AVRAMI SLOWING IN A FILM WHOSE MATRIX COARSENS

Large grains grow into a fine-grained film and release the energy of the boundaries they remove. If the fine grains also coarsen, the energy left to release falls with time. This guide derives the transformed fraction X(t) for that case and shows that the local Avrami exponent falls from 2 toward 1. At each "Predict", write down your answer before you read on.

STAGE 1. PREMISES AND CONVENTIONS

The film is held at constant temperature from time t = 0. It contains a fine-grained matrix and a set of growing grains. The fraction of film area covered by growing grains is X. The model rests on six premises.

P1. Sites. All growing grains are present at t = 0 and none is added later. This is site saturation. Their centres are placed independently and uniformly at random in the film plane, with mean number N per unit film area. The film is much wider than the distance between centres.

P2. Shape. Each growing grain is an upright cylinder that spans the film thickness h. Where it has not met another growing grain, its radius is R(t), the same for every grain, with R(0) = 0.

P3. Matrix. The fine grains form an isotropic three-dimensional network of boundaries, the same on average everywhere in the untransformed film. Its mean linear intercept L is the mean distance between successive boundary crossings along random straight lines. L is small compared with h and obeys

L² = L0² + K t, with K > 0.

P4. Energy. Every grain boundary has energy γ per unit area, including the moving front of a growing grain. The growing grains contain no internal boundaries. All other energies per unit volume or surface area are equal in the growing grains and the matrix.

P5. Motion. The front moves at speed v = M P, where P is the energy released per unit volume swept and M is the mobility. M, γ and K are constant during the anneal.

P6. Front curvature. The pressure due to the front's own curvature is dropped. Stage 3 derives its size relative to the term that is kept.

The natural logarithm is written ln. The symbol L without a subscript means L(t).

STAGE 2. FROM INTERCEPT TO BOUNDARY AREA

The driving energy depends on S, the boundary area per unit volume of matrix. The premise supplies L instead, so the first task is to connect them.

Predict: a line crosses 1/L boundaries per unit length. Is S equal to 1/L, or larger?

Send parallel test lines through a volume V, with q lines per unit area perpendicular to them. Their total length in the volume is qV. Take a small flat patch of boundary of area a, whose normal makes an angle θ with the lines. Seen along the lines, the patch has projected area a|cos θ|, so it is crossed q a|cos θ| times. Division by the total line length gives a|cos θ|/V crossings per unit length from this patch.

Summing over all patches gives

crossings per unit length = S ⟨|cos θ|⟩,

where the brackets denote the average over patch orientations. In an isotropic network the normals are spread evenly over the sphere. A normal and its opposite describe the same patch, so a hemisphere suffices. The fraction of the hemisphere between θ and θ + dθ is sin θ dθ, hence

⟨|cos θ|⟩ = ∫ cos θ sin θ dθ from 0 to π/2 = 1/2.

There is one crossing per mean intercept, so 1/L = S/2 and

S = 2/L.

The area density is twice the crossing density because inclined patches present less than their full area to the lines. By P4 the matrix stores boundary energy 2γ/L per unit volume.

STAGE 3. THE PRESSURE ON THE FRONT

Let one free cylindrical grain have radius R. Relative to a film without this grain, two energies change. The front adds area 2πRh and energy 2πRhγ. The grain replaces a volume πR²h of matrix and removes the energy 2γ/L per unit volume. The total change is

E(R) = 2πRhγ − πR²h (2γ/L).

Predict: which of the two terms favours growth, and which one opposes it?

Move the front outward by dR at fixed L. The swept volume is 2πRh dR. The energy released per unit swept volume is therefore

P_net = −(dE/dR)/(2πRh) = 2γ/L − γ/R.

The first term comes from the removed matrix boundaries and favours growth. The second comes from lengthening the front and opposes growth. The ratio of their magnitudes is

(γ/R)/(2γ/L) = (L/2)/R.

Premise P6 drops the second term. The ratio is small when R is much larger than L/2, and it exceeds 1 when R is smaller than L/2. Starting the calculation from R(0) = 0 is therefore an idealisation, and the early-time limit found below belongs to that idealisation.

With P = 2γ/L, premise P5 gives the front speed

v = 2Mγ/L.

The thickness h has cancelled. The speed depends on time through L alone, since M and γ are constant.

STAGE 4. HOW FAR THE FRONT TRAVELS

The radius is the time integral of the speed:

R(t) = ∫ 2Mγ/√(L0² + K s) ds from s = 0 to t.

Predict: as L grows, the front slows down. Does R approach a finite limit, or does it grow without bound?

Use L as the integration variable. Differentiating L² = L0² + K t gives

L dL = (K/2) dt, so dt = 2(L/K) dL.

The distance covered in dt is then

dR = v dt = (2Mγ/L) · 2(L/K) dL = (4Mγ/K) dL.

The factor L cancels. Each increase of the intercept advances the front by a fixed multiple of that increase. Define the dimensionless multiple

A = 4Mγ/K.

Integration from L0, where R = 0, to L gives

R = A (L − L0) = (4Mγ/K) [√(L0² + K t) − L0].

Since L grows without bound, so does R. The front slows down but does not stop.

Two limits check the formula. First, let K tend to zero at fixed t. Multiplying numerator and denominator by L + L0 gives

L − L0 = K t/(L + L0),

and therefore

R = 4Mγ t/(L + L0).

As K → 0, L → L0 and R → 2Mγt/L0. This is motion at the constant initial speed, as it must be for a matrix that does not coarsen.

Second, let t grow at fixed K. Then L/√t → √K, and the same expression gives

R/√t → 4Mγ/√K.

The radius changes from growth in proportion to t to growth in proportion to √t.

STAGE 5. FROM RADIUS TO TRANSFORMED FRACTION

Grains collide, so the covered area is not the sum of the areas πR². The overlap has to be counted once.

Predict: when is a given point of the film still untransformed at time t?

Draw a circle of radius R(t) around every centre and let the circles overlap. A point outside all circles has not been reached. Now take a point inside at least one circle and call its nearest centre C. Every point on the straight segment from C to the chosen point also has C as its nearest centre, by the triangle inequality. All fronts start together and move at the same speed, so no other grain reaches the segment before the grain from C. That grain reaches the chosen point unhindered. The transformed region is therefore the union of the circles.

It remains to find the chance that a point lies outside every circle. Take a large film area Q that contains NQ centres. One randomly placed centre lies farther than R from the point with probability 1 − πR²/Q. The centres are independent, so all of them lie farther away with probability

(1 − πR²/Q)^(NQ).

As Q grows at fixed N and R, this tends to exp(−πNR²). All points of the film are equivalent on average, so this probability is the untransformed area fraction:

1 − X = exp(−πNR²).

Inserting the radius from Stage 4 gives the transformation law

X(t) = 1 − exp{ −πN (4Mγ/K)² [√(L0² + K t) − L0]² }.

Because the grains span the film, X is also the transformed volume fraction.

STAGE 6. THE LOCAL AVRAMI EXPONENT

Define the auxiliary quantity

Y = −ln(1 − X) = πNR².

An Avrami plot shows ln Y against ln t. Its slope at time t is the local Avrami exponent

n(t) = d ln Y/d ln t.

For Y proportional to a fixed power of t, n is that power.

Predict: use the two limits of R in Stage 4 to find n at the start and at late times.

Insert R = A(L − L0) and take the logarithm:

ln Y = ln(πNA²) + 2 ln(L − L0).

The first term is constant. Since d ln t = dt/t, differentiation gives

n = 2(dL/dt) t/(L − L0).

Both remaining ingredients follow from the coarsening law:

dL/dt = (K/2)/L,
t = (L² − L0²)/K = (L − L0)(L + L0)/K.

Substitute them:

n = 2[(L − L0)(L + L0)/K][(K/2)/L]/(L − L0).

The factors K and L − L0 cancel, which leaves

n = (L + L0)/L = 1 + L0/L.

Written in terms of time,

n(t) = 1 + 1/√(1 + K t/L0²).

As t → 0, L → L0 and n → 2. As t → ∞, L0/L → 0 and n → 1. Since L increases steadily, n decreases steadily between these limits.

The quantities M, γ and N do not appear in n(t). They multiply Y by a constant factor, which shifts the Avrami plot vertically and leaves its slope at a given time unchanged.

The late-time exponent of 1 arises here without any change in the number of sites or in the shape of the grains. The covered area per free grain scales as R², and R² grows in proportion to t once the front follows the √t law. In that limit

Y/t → 16πN M²γ²/K.

STAGE 7. WHERE THE AVRAMI PLOT BENDS MOST

The slope falls from 2 to 1, so the plot is curved.

Predict: is the bending strongest at the very start, or after some coarsening?

Let w = L0/L, which falls from 1 to 0. Then n = 1 + w. The change of slope along the logarithmic time axis is

dn/d ln t = t dw/dt = −(L0/2) K t/L³.

Replace K t by L² − L0²:

dn/d ln t = −(L0/2)(L² − L0²)/L³ = −(w − w³)/2.

This vanishes at w = 1 and at w = 0, so the plot becomes straight at both ends. Its magnitude is largest where the derivative of w − w³ vanishes:

1 − 3w² = 0, so w = 1/√3.

The second derivative of w − w³ is −6w, which is negative there, so this is a maximum. The corresponding state is

L = √3 L0, t = 2L0²/K, n = 1 + 1/√3 = 1.58.

The strongest bend therefore comes after some coarsening, at a time set by L0 and K.

Finding the strongest bend of the Avrami plot means finding where its slope n falls fastest along a logarithmic time axis. The figure plots n against K t/L0², so the one curve holds for every L0 and K. It starts near 2, is steepest at the marked value K t/L0² = 2, and flattens toward 1.

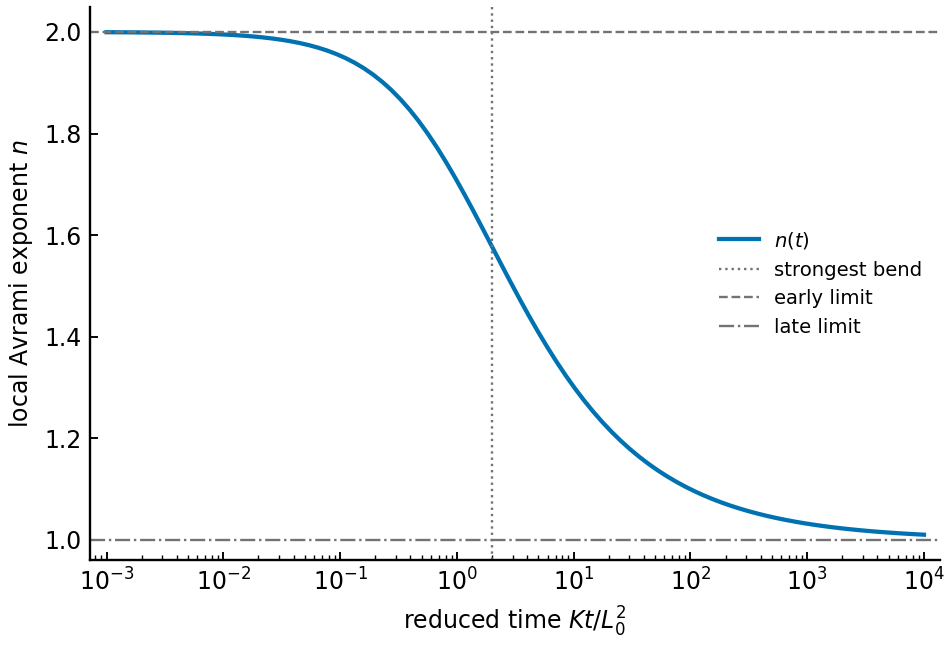

STAGE 8. THE EXPONENT AT A GIVEN FRACTION

Time is one way to follow the exponent. The transformed fraction is another, and it shows how much of the fall from 2 to 1 takes place before the film is mostly transformed.

From Y = πNR², the radius at a chosen fraction is R = √(Y/(πN)). Stage 4 gives L = L0 + R/A. Divide by L0:

L/L0 = 1 + β√Y, where β = 1/[A L0 √(πN)] = K/[4MγL0 √(πN)].

The exponent becomes

n = 1 + 1/(1 + β√Y), with Y = −ln(1 − X).

Predict: does a lower site density N make the exponent at half transformation higher or lower?

A lower N raises β and therefore lowers n at fixed X. The grains must travel farther to cover the same fraction, and the matrix coarsens for longer on the way. At fixed X between 0 and 1, n → 2 as β → 0 and n → 1 as β → ∞.

The time needed to reach a fraction follows from K t/L0² = (L/L0)² − 1:

t = (L0²/K)(2β√Y + β²Y).

Compare this with a static matrix that keeps the intercept L0. Its front moves at the constant speed 2Mγ/L0, so it reaches the same R at

t_s = R L0/(2Mγ).

With R = A(L − L0) and A = 4Mγ/K, this is

t_s = 2L0(L − L0)/K.

The ratio of the two times is

t/t_s = (L + L0)/(2L0) = 1 + β√Y/2.

Here L is the intercept of the coarsening matrix at time t. The ratio exceeds 1 for every X between 0 and 1, and it grows with X. Coarsening therefore delays the later stages by a larger factor than the earlier ones.

STAGE 9. ONE NUMERICAL ILLUSTRATION

Take a model Ni film at 250 °C with initial intercept L0 = 20 nm. The following parameters are assumed for the model at this temperature:

boundary energy γ = 0.8 J/m²
front mobility M = 10⁻¹⁷ m⁴/(J s)
coarsening constant K = 0.8 nm²/s
site density N = 10⁷ per cm²
film thickness h = 1000 nm

The results below are therefore results of the model, not measured properties of nickel.

The initial front speed is 2Mγ/L0 = 0.800 nm/s. The two dimensionless groups are

A = 4Mγ/K = 40
β = 1/[A L0 √(πN)] = 2.23

Predict: at half transformation, is n closer to 2 or to 1?

Half transformation means Y = ln 2 = 0.693. Then

L = L0(1 + β√Y) = 57.1 nm
R = A(L − L0) = 1490 nm
t = (L² − L0²)/K = 3580 s
n = 1 + L0/L = 1.35

The exponent is closer to 1. A static matrix would reach half transformation at t_s = 1860 s, so coarsening multiplies the time by 1.93.

The same formulas at three fractions give:

X = 0.1: L = 34.5 nm, t = 986 s, n = 1.58, t/t_s = 1.36
X = 0.5: L = 57.1 nm, t = 3580 s, n = 1.35, t/t_s = 1.93
X = 0.9: L = 87.7 nm, t = 9110 s, n = 1.23, t/t_s = 2.69

A straight line through the first and last points of the Avrami plot has slope

ln(Y_last/Y_first)/ln(t_last/t_first) = 1.39.

This slope is the average of n over ln t between the two points, so it lies between the two local values. A single fitted exponent would hide the fall from 1.58 to 1.23.

Two premises can be checked with these numbers. Up to the last fraction listed, L stays below one tenth of the film thickness, in line with P3. For P6, the dropped curvature term relative to the retained term is (L/2)/R = (L/2)/[A(L − L0)], which decreases as L grows. It is 0.0298 at the first fraction and 0.0162 at the last. The two terms are equal at R = L/2, where L = L0 A/(A − 1/2) and the model's transformed fraction is 3.2 × 10⁻⁵.

In this model film, the local Avrami exponent at half transformation is 1.35, and it continues to fall toward 1 as the remaining matrix coarsens.